Appendix: Width of the n-th band gap of a cosine potential

A.1 Premises and conventions

A particle of mass M moves along the z axis in the potential

V(z) = V₀ cos²(kz), with V₀ > 0 and k = 2π/λ.   (A1)

For an atom in an optical lattice, λ is the wavelength of the two counterpropagating beams and V₀ is the lattice depth. The model is defined by (A1) and the following premises: the lattice is static and infinitely long, the motion along z is nonrelativistic and separates from the transverse motion, the atom stays in one internal state, and different atoms do not interact. The stationary states then obey −(ħ²/2M) d²ψ/dz² + Vψ = Eψ, with the energy E measured from the minima of the potential.

Introduce the coordinate x = kz, the function y(x) = ψ(z) and the recoil energy E_R = ħ²k²/(2M). Since cos²x = (1 + cos 2x)/2, division of the Schrödinger equation by E_R gives the Mathieu equation

−y″ + 2q cos(2x) y = a y,   (A2)

with the dimensionless parameters

q = V₀/(4E_R),   a = E/E_R − 2q.   (A3)

The bands are numbered upward from 1, and the n-th gap, n = 1, 2, 3, …, separates band n from band n + 1. The parameter q is positive. A remainder written O(qʳ) refers to the limit q → 0 at fixed n, and the constant in it may depend on n. An empty sum equals 0; an empty product and the determinant of a matrix of order zero equal 1.

A.2 The gap edges as a pair of eigenvalues

The potential in (A2) is real, continuous and of period π. For such a potential, Floquet theory and the oscillation theorem for Hill's equation identify the band edges with the eigenvalues that belong to the boundary conditions y(x + π) = y(x) and y(x + π) = −y(x). They also fix the order of the edges. If the eigenvalues for the condition

y(x + π) = (−1)ⁿ y(x)

are listed in ascending order, each as often as its multiplicity, the n-th gap extends from the n-th entry of the list to the (n + 1)-th. We therefore fix n and work in the space of functions that satisfy this condition.

The scalar product of two functions f and g is taken as the integral of f*g over 0 ≤ x ≤ π, divided by π. The plane waves |m⟩ = exp(imx), where m runs over the integers of the same parity as n, form an orthonormal basis of the space. Write the operator on the left of (A2) as H = H₀ + qW, with H₀ = −d²/dx² and W = 2 cos 2x = exp(2ix) + exp(−2ix). Then

H₀|m⟩ = m²|m⟩,   W|m⟩ = |m + 2⟩ + |m − 2⟩.   (A4)

The basis states thus form a chain in which site m has energy m² and is joined to each of its two neighbours by the matrix element q. The state |m⟩ has momentum mħk, so one step along the chain transfers the momentum 2ħk.

At q = 0 the n − 1 states with |m| < n lie below n², and the two states |n⟩ and |−n⟩ share the eigenvalue n². These two supply the n-th and (n + 1)-th entries of the list, so the n-th gap is closed at q = 0, and its width at q > 0 is the splitting of this degenerate pair.

The next level above the pair is at the distance (n + 2)² − n² = 4(n + 1). For n ≥ 2 the next level below is at the distance n² − (n − 2)² = 4(n − 1), whereas for n = 1 there is no level below. The distance from n² to the nearest other level is therefore

δ = 8 for n = 1,   δ = 4(n − 1) for n ≥ 2.   (A5)

The premise of a weak lattice is

0 < q < δ/4.   (A6)

The smallest value of δ is 4, reached at n = 2. Hence q < 1, which is V₀ < 4E_R, meets (A6) for all gaps at once.

Because |2 cos 2x| ≤ 2, the operator norm of W obeys ‖W‖ ≤ 2. By the min–max principle, a bounded self-adjoint perturbation moves each eigenvalue of the ordered list by no more than the norm of the perturbation, here 2q. Both edges of the n-th gap therefore lie in the interval

J = [n² − 2q, n² + 2q].

Every other eigenvalue of the list is at least δ − 2q away from n². By (A6) this distance exceeds 2q, so J contains the two edges and no further eigenvalue of the list.

The reflection x → −x exchanges |m⟩ and |−m⟩ and commutes with H₀ and W. Even and odd functions can thus be treated separately. The unperturbed level n² occurs once among the even functions, as cos nx, and once among the odd functions, as sin nx. Applied to each of these two subspaces, the min–max principle shows that one edge has an even eigenfunction and the other an odd one. We call the first aₙ and the second bₙ. Even and odd refer to the point x = 0, which is a maximum of the potential.

A.3 Reduction to two states

Let P = |n⟩⟨n| + |−n⟩⟨−n| be the projector on the degenerate pair and Q = 1 − P the projector on all other states. Both commute with H₀. Applying P and Q in turn to Hy = ay gives

n² Py + q PWPy + q PWQy = a Py,
(a − QHQ) Qy = q QWPy.   (A7)

In the range of Q the spectrum of H₀ is at least δ away from n². The perturbation qQWQ has a norm of at most 2q, so the spectrum of QHQ in that range is at least δ − 2q away from n², and at least δ − 4q away from any point of J. This last distance is positive by (A6). For a in J the inverse R(a) of a − QHQ therefore exists in the range of Q, and

‖R(a)‖ ≤ 1/(δ − 4q).   (A8)

The second line of (A7) now gives Qy = q R(a) QWPy. It follows that an eigenfunction with its eigenvalue in J has Py ≠ 0, since Py = 0 would make Qy vanish as well. Substituting Qy in the first line of (A7) yields an equation in the two-dimensional range of P:

H_eff(a) Py = a Py,
H_eff(a) = n²P + q PWP + q² PWQ R(a) QWP.   (A9)

In the plane-wave basis H is real and symmetric, and so is the 2 × 2 matrix H_eff(a). The reflection commutes with every factor in (A9) and exchanges the two basis states, so the two diagonal elements are equal. Write the diagonal elements as n² + U(a) and the off-diagonal elements as T(a). Since ⟨n|W|n⟩ = 0,

U(a) = q² ⟨n|WQ R(a) QW|n⟩,
T(a) = q ⟨n|W|−n⟩ + q² ⟨n|WQ R(a) QW|−n⟩.   (A10)

The function U is a shift common to both states, and T is the coupling between them. Whatever the value of a, a matrix of this form has the eigenvectors |n⟩ + |−n⟩ and |n⟩ − |−n⟩, with the eigenvalues n² + U + T and n² + U − T. The projection Py of the even eigenfunction is proportional to the first vector, and that of the odd eigenfunction to the second. The edges therefore satisfy

aₙ = n² + U(aₙ) + T(aₙ),
bₙ = n² + U(bₙ) − T(bₙ).   (A11)

No expansion in q has been made so far: (A11) holds throughout the range (A6).

A.4 The order at which the two states couple

To expand R in powers of q, introduce the unperturbed resolvent with the pair left out,

G(a) = Σ(m ≠ ±n) |m⟩⟨m|/(a − m²).

For a in J each denominator is at least δ − 2q in magnitude. Hence ‖qGW‖ ≤ 2q/(δ − 2q), which is less than 1 by (A6), and the geometric series R = G + qGWG + q²GWGWG + … converges in norm. Inserting it in (A9) gives

H_eff(a) = n²P + Σ(r ≥ 1) qʳ PW(GW)ʳ⁻¹P.   (A12)

Since dG/da = −G², differentiation of the r-th term with respect to a produces r − 1 terms, each with one more factor G. The differentiated series thus converges too. When either series is cut off, the remainder is of the order of the first omitted power of q, uniformly for a in J.

By (A4), a matrix element of the r-th term of (A12) is a sum over walks of r steps along the chain. A walk begins and ends on one of the sites ±n and, because G leaves these sites out, visits neither of them in between. Each step contributes a factor q, and each visit to an intermediate site m contributes a factor 1/(a − m²).

The coupling T collects the walks from −n to n. Suppose such a walk has r₊ steps upward and r₋ steps downward. Each step changes m by 2 and the net change is 2n, so r₊ − r₋ = n, and the length of the walk is

r = n + 2r₋.

There is consequently no walk with fewer than n steps: the states exp(inx) and exp(−inx) first couple at order n. At that order r₋ = 0, which leaves a single walk. It passes once through each of the sites m = 2j − n, with j = 1, …, n − 1. Any other walk has at least n + 2 steps. With the abbreviation dⱼ(a) = a − (2j − n)², this gives

T(a) = qⁿ/[d₁(a) d₂(a) ⋯ dₙ₋₁(a)] + O(qⁿ⁺²).   (A13)

The shift U collects the walks that return from n to n. They have equally many steps upward and downward, so U contains even powers of q alone. The shortest of them go to a neighbouring site and back. For n ≥ 2 both neighbours of n are admitted as intermediate sites. For n = 1 the lower neighbour is the partner state |−1⟩, which G leaves out. Therefore

U(a) = q²/[a − (n + 2)²] + q²/[a − (n − 2)²] + O(q⁴) for n ≥ 2,
U(a) = q²/(a − 9) + O(q⁴) for n = 1.   (A14)

A.5 The coupling in closed form

All the walks that contribute to T can be summed at once. Removing the sites ±n cuts the chain into three pieces: m < −n, |m| < n and m > n. The operator QHQ has no matrix elements between different pieces, and neither has its inverse R. The middle piece is the one that adjoins both n and −n, so it carries the whole coupling when n ≥ 2.

In the middle piece, with the sites labelled by j, the operator a − QHQ is a tridiagonal matrix L(a) of order n − 1. Its diagonal entries are d₁, …, dₙ₋₁, and the entries next to the diagonal equal −q. The state |−n⟩ is joined to the site j = 1 and the state |n⟩ to the site j = n − 1. By (A10), T is then q² times the entry of the inverse of L in row n − 1 and column 1.

By Cramer's rule this entry is a cofactor of L divided by D(a) = det L(a). The cofactor is found by deleting the first row and the last column. What remains is a triangular matrix of order n − 2 whose diagonal entries all equal −q, and the sign attached to the cofactor is (−1)ⁿ. The cofactor is thus (−1)ⁿ(−q)ⁿ⁻² = qⁿ⁻², and

T(a) = qⁿ/D(a).   (A15)

For n = 1 the middle piece is empty, D = 1, and the first term of T in (A10) gives T = q. Equation (A15) therefore holds for every n ≥ 1.

The determinant is positive on J. Indeed, for n ≥ 2 we have a ≥ n² − 2q and (2j − n)² ≤ n² − δ, so each diagonal entry of L is at least δ − 2q. The off-diagonal part of L has a norm of at most 2q. All eigenvalues of L are then at least δ − 4q > 0, and so D(a) > 0 and T(a) > 0.

To evaluate D near the unperturbed level, put ε = a − n². Since n² − (2j − n)² = 4j(n − j), the diagonal entries are

dⱼ = 4j(n − j) + ε.

At ε = 0 and q = 0 the determinant is the product of the n − 1 numbers 4j(n − j). As j runs from 1 to n − 1, the factors j multiply to (n − 1)!, and so do the factors n − j. The value of the determinant at this point is therefore

D₀ = 4ⁿ⁻¹ [(n − 1)!]² = [2ⁿ⁻¹ (n − 1)!]².   (A16)

In the expansion of a tridiagonal determinant over permutations, the nonvanishing terms come from the identity and from disjoint exchanges of neighbouring indices. An exchange of j and j + 1 replaces the factor dⱼdⱼ₊₁ in the product of the diagonal entries by −q². Keeping the terms linear in ε and in q², we obtain

D = D₀ [1 + εS₁ − q²S₂ + O(ε² + q⁴)],   (A17)

where

S₁ = Σ(j = 1, …, n − 1) 1/[4j(n − j)],
S₂ = Σ(j = 1, …, n − 2) 1/[16 j(j + 1)(n − j)(n − j − 1)].   (A18)

A.6 The gap to leading order

For n ≥ 3 the shift U, of order q², is of lower order than the coupling T, of order qⁿ. Moreover, it enters the two equations (A11) at different arguments. Its effect on the splitting must therefore be bounded before the leading term can be read off. Subtracting the two equations gives

aₙ − bₙ = U(aₙ) − U(bₙ) + T(aₙ) + T(bₙ).

By the mean value theorem, U(aₙ) − U(bₙ) = U′(ξ)(aₙ − bₙ) for some ξ in J between the two edges, where the prime on U denotes the derivative with respect to a. Since R is self-adjoint and dR/da = −R², equation (A10) gives U′(a) = −q² ‖R(a) QW|n⟩‖². The vector QW|n⟩ is a sum of at most two orthonormal basis states, so its squared norm is at most 2. Together with (A8) this yields

0 ≤ −U′(a) ≤ 2q²/(δ − 4q)².   (A19)

Solving for the splitting, we find

aₙ − bₙ = [T(aₙ) + T(bₙ)]/[1 − U′(ξ)].   (A20)

The numerator is positive and the denominator is at least 1. Hence, throughout the range (A6), the n-th gap is open, its upper edge is the even state aₙ, and its width is aₙ − bₙ. Equations (A19) and (A20) also show how the common shift enters the width: it multiplies it by a factor 1 + O(q²) and adds no term of its own.

It remains to evaluate the numerator. For n = 1 it equals 2q. For n ≥ 2, equations (A13) and (A14) show that both U and T are O(q²), so by (A11) ε = O(q²) at both edges. Then (A17) gives D = D₀[1 + O(q²)], and by (A15) each of the two terms in the numerator is (qⁿ/D₀)[1 + O(q²)]. With (A16), the result for every n ≥ 1 is

aₙ − bₙ = gₙ [1 + O(q²)],   gₙ = 2qⁿ/[2ⁿ⁻¹ (n − 1)!]².   (A21)

For n = 1, 2 and 3 the determinant D₀ equals 1, 4 and 64, so that

g₁ = 2q,   g₂ = q²/2,   g₃ = q³/32.

Raising n by one multiplies the numerator of gₙ by q and D₀ by 4n². Successive leading terms are therefore related by

gₙ₊₁/gₙ = q/(4n²).   (A22)

This ratio tends to zero as n grows, so at fixed q the sequence gₙ falls faster than any geometric sequence.

The same equations locate the edges. For n ≥ 2, setting a = n² in the explicit terms of (A14) changes U by O(q⁴), because ε = O(q²). Those terms then add up to −q²/[4(n + 1)] + q²/[4(n − 1)] = q²/[2(n² − 1)]. In the sum of the two equations (A11) the couplings cancel up to O(qⁿ⁺²). The centre of the gap is thus

(aₙ + bₙ)/2 = n² + q²/[2(n² − 1)] + O(q⁴) for n ≥ 2.   (A23)

For n = 1, equations (A11) and (A14) give ε = ±q + O(q²) and hence U = −q²/8 + O(q³). The edges of the first three gaps follow:

a₁ = 1 + q − q²/8 + O(q³),   b₁ = 1 − q − q²/8 + O(q³),
a₂ = 4 + 5q²/12 + O(q⁴),   b₂ = 4 − q²/12 + O(q⁴),
a₃ = 9 + q²/16 + q³/64 + O(q⁴),   b₃ = 9 + q²/16 − q³/64 + O(q⁴).

To return to physical units, let s = V₀/E_R, so that q = s/4. The constant 2q in (A3) cancels in a difference of energies, and the width of the gap is ΔEₙ = E_R(aₙ − bₙ). Equation (A21) becomes

ΔEₙ = 8E_R (s/16)ⁿ [1 + O(s²)]/[(n − 1)!]².   (A24)

The leading terms for the first two gaps are V₀/2 and V₀²/(32E_R).

A.7 The first correction

The term of relative order q² in (A21) measures the error of the leading formula. By (A17) and (A20) it has three sources: the displacement ε of the edges, the exchange term S₂ in the determinant, and the slope U′.

Take n ≥ 2 first, and let η = 1 + 1/2 + … + 1/(n − 1). The partial fractions 1/[j(n − j)] = (1/n)[1/j + 1/(n − j)] turn the first sum in (A18) into

S₁ = η/(2n).

For the second sum, the identity (j + 1)(n − j) − j(n − 1 − j) = n gives

1/[j(j + 1)(n − j)(n − j − 1)] = 1/[n j(n − 1 − j)] − 1/[n(j + 1)(n − j)].

The same kind of partial fractions can now be applied to each term. Summed over j = 1, …, n − 2, the quantity 1/[j(n − 1 − j)] gives 2[η − 1/(n − 1)]/(n − 1), and the quantity 1/[(j + 1)(n − j)] gives 2(η − 1)/(n + 1). Dividing their difference by 16n and collecting the terms in η, we find

S₂ = η/[4n(n² − 1)] + (n − 3)/[8(n − 1)²(n + 1)].

At n = 2 this expression vanishes, as the empty sum requires.

By (A15) and (A17), T = (qⁿ/D₀)[1 − εS₁ + q²S₂ + O(q⁴)] at either edge. The sum of the two values involves the mean of ε over the two edges, which by (A23) is q²/[2(n² − 1)] + O(q⁴). The product of this mean with S₁ is q²η/[4n(n² − 1)] + O(q⁴), and it cancels the term in η that comes from q²S₂. What is left is

T(aₙ) + T(bₙ) = gₙ [1 + (n − 3)q²/(8(n − 1)²(n + 1)) + O(q⁴)].   (A25)

The point ξ lies between the edges, so ξ = n² + O(q²). Differentiating (A14) therefore gives

−U′(ξ) = q²/[16(n + 1)²] + q²/[16(n − 1)²] + O(q⁴)
= (n² + 1)q²/[8(n² − 1)²] + O(q⁴).   (A26)

Insert (A25) and (A26) in (A20). Over the common denominator 8(n² − 1)², the coefficient of q² in the ratio (aₙ − bₙ)/gₙ has the numerator (n − 3)(n + 1) − (n² + 1) = −2(n + 2).

For n = 1 the numerator of (A20) is 2q, and the whole correction comes from U. The difference quotient of (A14) between the two edges is U′(ξ) = −q²/[(a₁ − 9)(b₁ − 9)] + O(q⁴). The terms linear in q cancel in the product (a₁ − 9)(b₁ − 9), which equals 64 + O(q²). Hence −U′(ξ) = q²/64 + O(q⁴).

The two cases combine to

aₙ − bₙ = gₙ [1 − κₙq² + O(q⁴)],
κ₁ = 1/64,   κₙ = (n + 2)/[4(n² − 1)²] for n ≥ 2.   (A27)

Every κₙ is positive, so for sufficiently small q the leading term gₙ overestimates the width. For n ≥ 2 the coefficient decreases with n, because both (n + 2)/(n + 1)² and 1/(n − 1)² decrease. Since κ₂ = 1/9 exceeds κ₁, the second gap has the largest relative correction at order q².

A.8 Numerical illustration: rubidium in a weak lattice

Take a ⁸⁷Rb atom of mass M = 86.909 amu in the potential (A1), with the wavelength λ = 1064 nm and the depth V₀ = 2 E_R. Energies are quoted as frequencies by dividing them by Planck's constant h. The recoil energy is E_R/h = 2028 Hz, the depth is V₀/h = 4056 Hz, and q = 0.50. Since q < 1, the premise (A6) holds for every gap.

The table gives the first five widths ΔEₙ/h in three ways. The leading value is E_R gₙ/h, from (A21). The corrected value is E_R gₙ(1 − κₙq²)/h, from (A27). The numerical value comes from diagonalising the matrix of H given by (A4), in the basis |m| ≤ 13 with m of the same parity as n, and subtracting the n-th eigenvalue from the (n + 1)-th. Extending the basis to |m| ≤ 21 changes each of these widths by less than one part in 10⁵. The centre of the gap is E/E_R = (aₙ + bₙ)/2 + 2q, formed from the same eigenvalues.

n | centre (E_R) | leading (Hz) | corrected (Hz) | numerical (Hz)
1 | 1.969 | 2027.8 | 2019.9 | 2019.9
2 | 5.040 | 253.48 | 246.44 | 246.81
3 | 10.016 | 7.9212 | 7.8825 | 7.8823
4 | 17.008 | 0.11002 | 0.10983 | 0.10983
5 | 26.005 | 8.5950 × 10⁻⁴ | 8.5885 × 10⁻⁴ | 8.5885 × 10⁻⁴

The leading value exceeds the numerical one for all five gaps. The relative excess is largest for the second gap, where it is 2.7 percent, and it is 0.076 percent for the fifth. The correction (A27) reduces the discrepancy in every row; the largest that remains is 0.15 percent, again for the second gap.

The widths fall further below their leading terms as the lattice deepens, and the second gap departs by far the most. The figure shows the numerical width divided by gₙ for the first four gaps, a ratio that depends on V₀/E_R = 4q alone, up to the depth V₀ = 4E_R at which (A6) ceases to hold for n = 2. The factor 1 − κ₂q² from (A27), drawn for comparison, follows the second gap closely up to the depth V₀ = 2 E_R of the table and overcorrects it increasingly in deeper lattices.

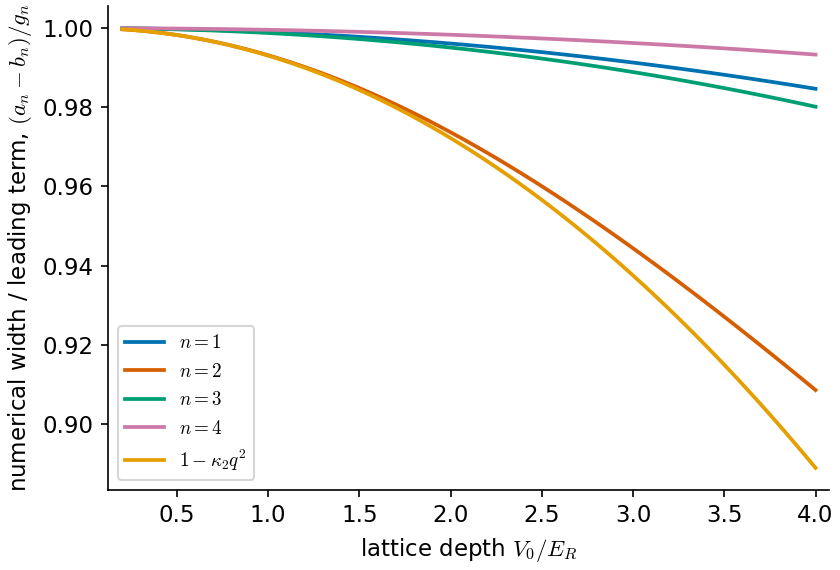

The lower edge of the second gap lies at 4.98 E_R, above the maxima of the potential at V₀ = 2 E_R. The second and all higher gaps thus open at energies at which a classical atom would pass over every barrier of the lattice. Their widths fall steeply from one gap to the next: the ratio of the fifth width to the fourth is 0.007820, to be compared with q/64 = 0.007812 from (A22), and the fifth gap is narrower than the first by a factor of 2.35 × 10⁶.